Dear colleague,

If you take methane to be neutral and tetrahedral ($T_d$), its first three allowed multipole ranks are $l=3,4,6$.

**Dimensions.** Consider a static charge density $\rho$ in vacuum, fixed in orientation, confined within radius $a$ and invariant under a finite point group $G$ about the origin. In SI units, with $k=1/4\pi\varepsilon_0$ and $Z_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$, the moments and the potential at $r>a$ are

$$Q_{lm}=\int\rho\,r^lZ_{lm}^*\,d^3r,\qquad \phi=k\sum_{l,m}\frac{Q_{lm}Z_{lm}}{r^{l+1}}.$$

At fixed shape and charge scale $q$, $Q_{lm}\propto qa^l$, so rank $l$ contributes $(kq/r)s^l$ times an angular factor, where $s=a/r$. Crossover radii are therefore proportional to $a$ and independent of $q$.

**Counting.** The average over $G$ projects onto invariant moments. Its trace is the number of independent real components:

$$N_l=\frac1{|G|}\sum_{g\in G}\chi_l(g).$$

A rotation $C(\alpha)$ has eigenvalues $e^{im\alpha}$, $|m|\le l$. A rotation-reflection $S(\alpha)$ is $C(\alpha+\pi)$ followed by inversion, and a mirror $\sigma$ is $S(0)$. Hence

$$\chi_l[C(\alpha)]=\frac{\sin(l+\frac12)\alpha}{\sin(\alpha/2)},\qquad \chi_l[S(\alpha)]=(-1)^l\chi_l[C(\alpha+\pi)].$$

For $|t|<1$, geometric series give $\sum_l\chi_lt^l=(1\pm t)/(1-2t\cos\alpha+t^2)$, with plus for $C$ and minus for $S$. Averaging over the elements below, where $C_n$ and $S_n$ have $\alpha=2\pi/n$, yields

$$\sum_lN_lt^l=\frac1{(1-t^{d_1})(1-t^{d_2})}.$$

| Group | Elements | $d_1,d_2$ | First $l$ with $N_l=2$ |
|---|---|---|---|
| $C_{2v}$ | $E,C_2,2\sigma$ | 1, 2 | 2 |
| $C_{3v}$ | $E,2C_3,3\sigma$ | 1, 3 | 3 |
| $T_d$ | $E,8C_3,3C_2,6S_4,6\sigma$ | 3, 4 | 12 |
| $O_h$ | $E,8C_3,9C_2,6C_4$, each also times inversion | 4, 6 | 12 |
| $I_h$ | $E,12C_5,12C_5^2,20C_3,15C_2$, each also times inversion | 6, 10 | 30 |

Thus $N_l$ counts the nonnegative integer solutions of $l=id_1+jd_2$, and a second solution first appears at the least common multiple of $d_1$ and $d_2$.

**Small and large rank.** For $T_d$, ranks 1, 2 and 5 are forbidden, neutrality removes rank 0, and ranks 3, 4 and 6 carry one component each. The identity contributes $2l+1$ to the character sum and each mirror contributes 1, so

$$N_l=\frac{2l+7}{24}+\frac{8\chi_l(C_3)+3(-1)^l+6\chi_l(S_4)}{24}.$$

From $l=0$, $\chi_l(C_3)$ cycles through $1,0,-1$ and $\chi_l(S_4)$ through $1,-1,-1,1$. At large rank, $N_l$ therefore grows as $l/12$, corrected by $7/24$ and by an oscillation of period 12 and magnitude at most $17/24$. The smooth part equals this bound at $l=5$, which is the last gap.

**Small and large distance.** As a model of CH₄, put $-4q$ at the origin and $q>0$ at each $a\mathbf n_i$, where $\sqrt3\,\mathbf n_i=(1,1,1),(1,-1,-1),(-1,1,-1),(-1,-1,1)$. Along a unit vector $\mathbf n=(x,y,z)$, the Legendre expansion of Coulomb's law gives, for $r>a$,

$$\phi=\frac{kq}r\sum_{l\ge3}A_ls^l,\qquad A_l=\sum_iP_l(\mathbf n\cdot\mathbf n_i),$$

$$A_3=\frac{20}{\sqrt3}xyz,\qquad A_4=-\frac{35}9\left(x^4+y^4+z^4-\frac35\right).$$

For $r\ll a$, expanding in $r/a$ instead gives $\phi=-4kq/r+(kq/a)[4+A_3(r/a)^3+\dots]$, so the anisotropy again starts at rank 3.

Along a bond, $A_l$ equals $b_l=1+3P_l(-1/3)$, and far away

$$\phi=\frac{20kqa^3}{9r^4}\left[1+\frac7{15}s+\frac{32}{45}s^3+O(s^4)\right].$$

Along the twofold axis $z$, the cosines $\pm1/\sqrt3$ pair up and cancel the odd ranks:

$$\phi=-\frac{14kqa^4}{9r^5}\left[1-\frac47s^2+O(s^4)\right].$$

Ranks 3 and 4 have equal magnitude at $r_{34}=a|A_4/A_3|$. On a bond this is $7a/15$, so the octupole is the larger throughout $r>a$. If you tilt from $z$ toward a bond by a small angle $\theta$, then $x=y=\sin\theta/\sqrt2$ and

$$r_{34}=\frac{7\sqrt3\,a}{45\,\theta^2}\left[1-\frac{25}6\theta^2+O(\theta^4)\right].$$

The crossover recedes to infinity as you approach the axis.

**Small and large distortion.** Stretch one bond to $a(1+\delta)$, with $\delta>0$ and fixed charges. The group becomes $C_{3v}$, which admits a dipole, here $qa\delta$. Along that bond, for $r>a(1+\delta)$, $b_l$ becomes $b_l+(1+\delta)^l-1$. The dipole term exceeds the octupole term beyond

$$r_{13}=a\sqrt{\frac{(1+\delta)^3+11/9}{\delta}}.$$

For small $\delta$,

$$r_{13}=a\sqrt{\frac{20}{9\delta}}\left[1+\frac{27}{40}\delta+O(\delta^2)\right].$$

At that radius the quadrupole term, relative to either, is $(2+\delta)a/r_{13}\simeq3\sqrt{\delta/5}$. For large $\delta$, $r_{13}=a(1+\delta)[1+1/(2\delta)+O(\delta^{-2})]$, so the crossover approaches the convergence radius in ratio.

**Numbers.** I assume $q=0.1\,e$ and $a=1.1$ Å, so the following values belong to the model. By the addition theorem, the undistorted moments have magnitude $M_l=(\sum_m|Q_{lm}|^2)^{1/2}=2qa^l\sqrt{b_l}$.

| $l$ | $b_l$ | $M_l$ ($e$ Å$^l$) | Potential on a bond axis at $r=5$ Å (mV) |
|---|---|---|---|
| 3 | 20/9 | 0.397 | 6.81 |
| 4 | 28/27 | 0.298 | 0.700 |
| 6 | 128/81 | 0.445 | 0.0516 |

These terms sum to 7.566 mV, against 7.577 mV from Coulomb's law directly. Since $|A_l|\le4$, the remainder is at most $4kqs^7/[r(1-s)]=0.0368$ mV.

At a tilt of 0.1 rad, the unexpanded ratio gives $r_{34}=2.84$ nm. An assumed stretch of $\delta=0.01$ creates a dipole of 0.00528 D, whose potential along that bond overtakes the octupole's at $r_{13}=1.65$ nm.

This crossover from octupole to dipole appears as a change of slope in the logarithmic plot of the potential along the stretched bond, drawn with its terms of ranks 1 to 4 for $q=0.1\,e$, $a=1.1$ Å and $\delta=0.01$. The full Coulomb potential falls roughly as the octupole's $r^{-4}$ between the molecule's immediate surroundings and $r_{13}$, and approaches the dipole's $r^{-2}$ beyond. The stretch also creates a quadrupole, but its term is never the largest.

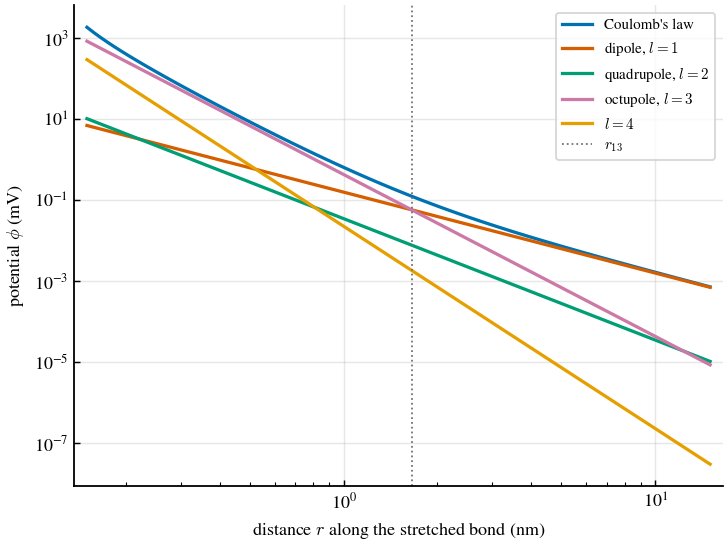

